Current crowding at a bump entrance: response to changes of trace, pad and feed

The model joint

A copper redistribution line ends in a rectangular pad on a Sn-Ag bump. The pad occupies 0 ≤ x ≤ L, has the same width W as the trace, and receives a steady current I along its edge x = 0. The results below hold under four premises.

1. The pad is a uniform ohmic sheet of resistivity ρt and thickness t, with sheet resistance Rs = ρt/t. Its potential V depends on x alone.

2. Below the pad the current flows vertically through a uniform ohmic stack to an equipotential at V = 0. The stack consists of an interfacial layer, which stands for barrier metal and intermetallic, in series with solder of resistivity ρs and height h. Its specific resistance (resistance times area) is r_v = r_b + ρs h, where r_b belongs to the interfacial layer.

3. The current enters uniformly across the width, and none leaves through the edge x = L.

4. The temperature is uniform.

We count I as positive when conventional current flows from the trace into the bump, and the vertical current density j(x) as positive downward. The electromigration force on an atom of effective charge Z*e in the solder has the magnitude |Z*|eρs|j|. At fixed Z* and ρs, the largest force is therefore proportional to the peak value j0 of the current density. The resistance of the joint is defined as Rj = V(0)/I.

The question

Take a model joint with the following assumed parameters: ρt = 0.02 Ω µm, t = 4 µm, ρs = 0.12 Ω µm, h = 15 µm, r_b = 0.2 Ω µm², L = 40 µm and W = 40 µm. All numerical results belong to this model. The current is held at I = 0.4 A. In which direction, and by how much, do j0 and Rj move under each of the following changes, made one at a time?

(a) The copper thickness is doubled.

(b) The interfacial layer is made more resistive, so that r_v doubles.

(c) The pad and the stack below it are made twice as long.

(d) Trace, pad and stack are made twice as wide.

(e) The current is fed in equal halves through the edges x = 0 and x = L.

(f) The joint is warmed uniformly by ΔT = 100 K. This multiplies Rs by fs = 1 + αs ΔT and r_v by fv = 1 + αv ΔT, with assumed coefficients αs = 0.004 K⁻¹ and αv = 0.002 K⁻¹. The lengths L and W are held fixed.

(g) A thin void cuts the vertical path over 0 ≤ x < a, with a = L/2, and leaves the copper intact.

The transfer-length law

Let K(x) be the current per unit width in the sheet. Ohm's law along the sheet and conservation of charge give

dV/dx = −Rs K,  dK/dx = −j = −V/r_v.  (1)

Differentiating the second equation and inserting the first yields

d²K/dx² = K/LT²,  LT = √(r_v/Rs).  (2)

The length LT is the transfer length. Write u = L/LT for the reduced pad length. The solution with K(0) = I/W and K(L) = 0 is K = (I/W) sinh[(L − x)/LT]/sinh u, and j = −dK/dx becomes

j(x) = [I/(W LT)] cosh[(L − x)/LT]/sinh u.  (3)

This decreases from x = 0 to x = L, so the peak lies at the entrance. With the mean density jm = I/(WL), the peak and the crowding ratio C are

j0 = [I/(W LT)] coth u,  C = j0/jm = u coth u.  (4)

Since V(0) = r_v j0, the resistance is

Rj = r_v j0/I = [√(Rs r_v)/W] coth u.  (5)

For u → 0 the ratio is C = 1 + u²/3 + …, and the current spreads over the whole area WL. For u → ∞ the quotient C/u tends to 1 and j0 tends to I/(W LT), the density that the current would have if it were spread evenly over a strip of length LT.

The model joint has Rs = 5 mΩ per square and r_v = 2 Ω µm², so that LT = 20 µm and u = 2. Its mean density is 25000 A/cm² and its peak density 5.19 × 10⁴ A/cm². The crowding ratio is C = 2.07 and the resistance Rj = 2.59 mΩ.

One exponent governs the response

Define the logarithmic slope s = d ln C/d ln u. From ln C = ln u + ln cosh u − ln sinh u,

s = 1 + u(tanh u − coth u) = 1 − 2u/sinh 2u.  (6)

The series sinh(2u)/(2u) = 1 + (2u)²/3! + (2u)⁴/5! + … has positive terms and grows from 1 without bound. Hence s rises monotonically from 0 for a short pad toward 1 for a long one. The model joint has s = 0.853.

Now j0 = jm C and u = L√(Rs/r_v). Taking logarithmic differentials, and using (5) for the resistance, gives

d ln j0 = d ln I − d ln W − (1 − s) d ln L + (s/2)(d ln Rs − d ln r_v),  (7)

d ln Rj = −d ln W − (1 − s) d ln L + (s/2) d ln Rs + (1 − s/2) d ln r_v.  (8)

Because 0 < s < 1, no coefficient in (7) or (8) changes sign with u. The sign found for a small change of one variable thus holds for a finite change of that variable as well.

For the size of a finite change, mark the new values by a prime and hold s at its initial value. This defines the tangent estimate

E = (jm′/jm)(u′/u)^s  (9)

for the ratio j0′/j0. The true value of ln(C′/C) is the integral of s over ln u from the old to the new value. If u′ > u, the integrand exceeds its initial value and C grows by more than the estimate says. If u′ < u, the integrand lies below its initial value and C falls by less. In both cases E is a lower bound on j0′/j0, and the two are equal if u′ = u.

Predictions by reasoning

(a) Thicker copper. Halving Rs lets the current travel farther along the pad before it turns downward. The transfer length grows by √2, u falls by the same factor, and jm is unchanged. Since 0 < s < 1, the ratio j0′/j0 lies between 1/√2 and 1, with the estimate E = 2^(−s/2) = 0.744. Doubling the metal halves the current density in the trace, but it cannot halve the peak in the solder. By (5) the resistance falls in the same ratio as the peak.

(b) More vertical resistance. The profile (3) contains Rs and r_v through their quotient alone. Doubling r_v therefore produces the same profile as halving Rs, and the same fall of the peak. In (5), however, the factor r_v has doubled. The resistance rises, by a factor between √2 and 2.

(c) Longer pad. The reduced length u doubles, so C rises. The mean density halves, and because s < 1 the rise of C does not make up for it. The peak falls although the crowding ratio grows. The estimate is E = 2^(s−1) = 0.903. A second bound follows from (4): since coth u′ > 1, no lengthening brings j0′/j0 below tanh u = 0.964. For the model joint this bound is the sharper one. The resistance follows the peak.

(d) Wider pad. The width does not enter u, so C is unchanged. Peak and resistance both halve.

(e) Feed from both edges. By symmetry no sheet current crosses x = L/2. Each half is then a pad of length L/2 that satisfies premise 3 and carries I/2. The mean density is unchanged and u is halved, so j0′/j0 lies between 1/2 and 1, with E = 2^(−s) = 0.553. Both edges are at the potential r_v j0′, and the resistance again follows the peak.

(f) Uniform warming. The reduced length is multiplied by √(fs/fv). The sign of the response is therefore that of αs − αv, and equal coefficients would leave the profile unchanged. With the assumed values fs = 1.40 and fv = 1.20, the peak rises by a factor between 1 and √(fs/fv) = 1.080, with E = (fs/fv)^(s/2) = 1.068. The resistance ratio is fv times the peak ratio.

(g) Void at the entrance. The full current runs along the sheet to x = a and enters a pad of length L − a there. The peak moves to the tip of the void, and jm′ now means the average over the intact area. For a = L/2 the mean doubles and u halves, so the peak rises by a factor between 1 and 2, with E = 2^(1−s) = 1.107. The copper above the void adds a series resistance Rs a/W. The resistance thus rises by a larger factor than the peak.

Calculation

Inserting the changed parameters into (4) gives the peak ratios in closed form. The identities coth 2u = (1 + tanh²u)/(2 tanh u) and coth(u/2) = (1 + cosh u)/sinh u simplify cases (c), (e) and (g):

(a), (b): j0′/j0 = tanh u/[√2 tanh(u/√2)]

(c): j0′/j0 = (1 + tanh²u)/2

(d): j0′/j0 = 1/2

(e): j0′/j0 = (1 + 1/cosh u)/2

(f): j0′/j0 = √(fs/fv) tanh u/tanh[u√(fs/fv)]

(g): j0′/j0 = 1 + 1/cosh u

The ratio in (g) is twice that in (e), because the same half pad carries the whole current instead of half of it. The resistances in (a) to (f) follow from (5). For a void of any length a < L,

j0′ = [I/(W LT)] coth[(L − a)/LT],  Rj′ = (Rs/W){a + LT coth[(L − a)/LT]}.  (10)

For the model joint at fixed current the results are as follows.

Change | u′ | C′ | Estimate E | j0′/j0 | Rj′/Rj
(a) thickness doubled | 1.41 | 1.59 | 0.744 | 0.767 | 0.767
(b) r_v doubled | 1.41 | 1.59 | 0.744 | 0.767 | 1.535
(c) length doubled | 4 | 4.00 | 0.903 | 0.965 | 0.965
(d) width doubled | 2 | 2.07 | 0.500 | 0.500 | 0.500
(e) both edges fed | 1 | 1.31 | 0.553 | 0.633 | 0.633
(f) warmed | 2.16 | 2.22 | 1.068 | 1.069 | 1.283
(g) void over half the pad | 1 | 1.31 | 1.107 | 1.266 | 2.230

Each sign agrees with the prediction. The calculated peak ratio exceeds E in every row except (d), where u is unchanged and the two coincide.

Rows (c) and (d) add the same contact area. Added as width, it lowers the peak by one half. Added as length, it lowers the peak by 3.53 %, against 3.60 % for an infinitely long pad. In rows (c) and (g) the crowding ratio and the peak move in opposite directions, so C by itself does not rank joints of different area by their peak force.

The order of merit of thickening and lengthening depends on u. By (7), a small fractional increase of t lowers ln j0 with the weight s/2, and the same fractional increase of L lowers it with the weight 1 − s. Thickening is the more effective when s > 2/3, which by (6) means u > 1.42. The model joint lies above this value.

The order of merit of thickening and lengthening also reverses for a full doubling, as the closed-form ratios j0′/j0 of changes (a) to (e) show when plotted against the initial u at fixed current. Curves (a) and (c) cross at u = 1.22, somewhat below the threshold for small changes. Doubling the length nearly halves the peak of a short pad but gains almost nothing on a long one, where thicker copper brings the ratio toward 1/√2 and feeding both edges brings it toward 1/2, the value that doubling the width gives at every u.

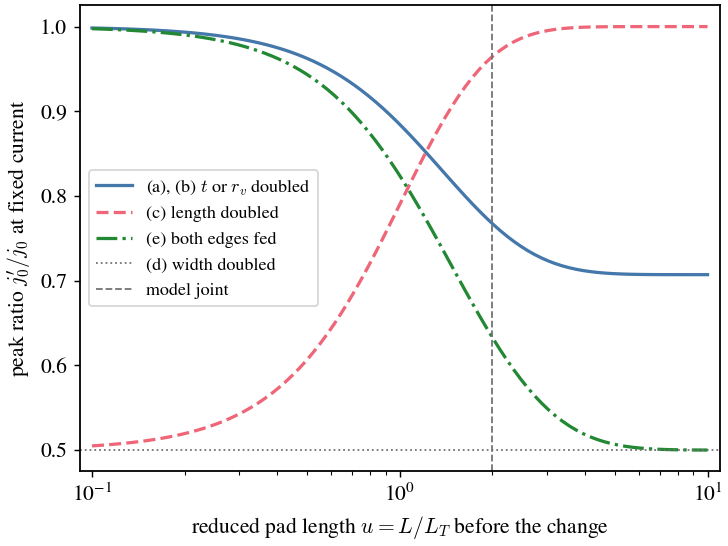

For a growing void, differentiation of (10) at a = 0 gives

d ln Rj′/da = (coth u)/LT,  d ln j0′/da = 1/(LT sinh u cosh u).  (11)

The first rate is cosh²u times the second, a factor of 14.2 in the model joint. A short void thus raises the resistance by that many times the fraction by which it raises the peak. When half the pad is cut off, the resistance has risen by 123 % and the peak by 26.6 %.

The response at fixed voltage

Suppose that the entrance potential V(0) is held fixed in place of I. The equations (1) are linear, so every current density found above is multiplied by Rj/Rj′. The new peak ratio is the fifth column of the table divided by the sixth. Without a void this amounts to j0 = V(0)/r_v.

Changes (a), (c), (d) and (e) then leave the peak unchanged and raise the total current. Change (b) halves the peak. Warming multiplies it by 1/fv = 0.833. For the void, eliminating I from (10) with V(0) = I Rj′ gives

j0′ = [V(0)/r_v]/{1 + (a/LT) tanh[(L − a)/LT]}.  (12)

The denominator exceeds 1 for 0 < a < L, and at a = L/2 the peak ratio of the model joint is 0.568. The warming and the void, which both raise the peak density at fixed current, both lower it at fixed entrance voltage.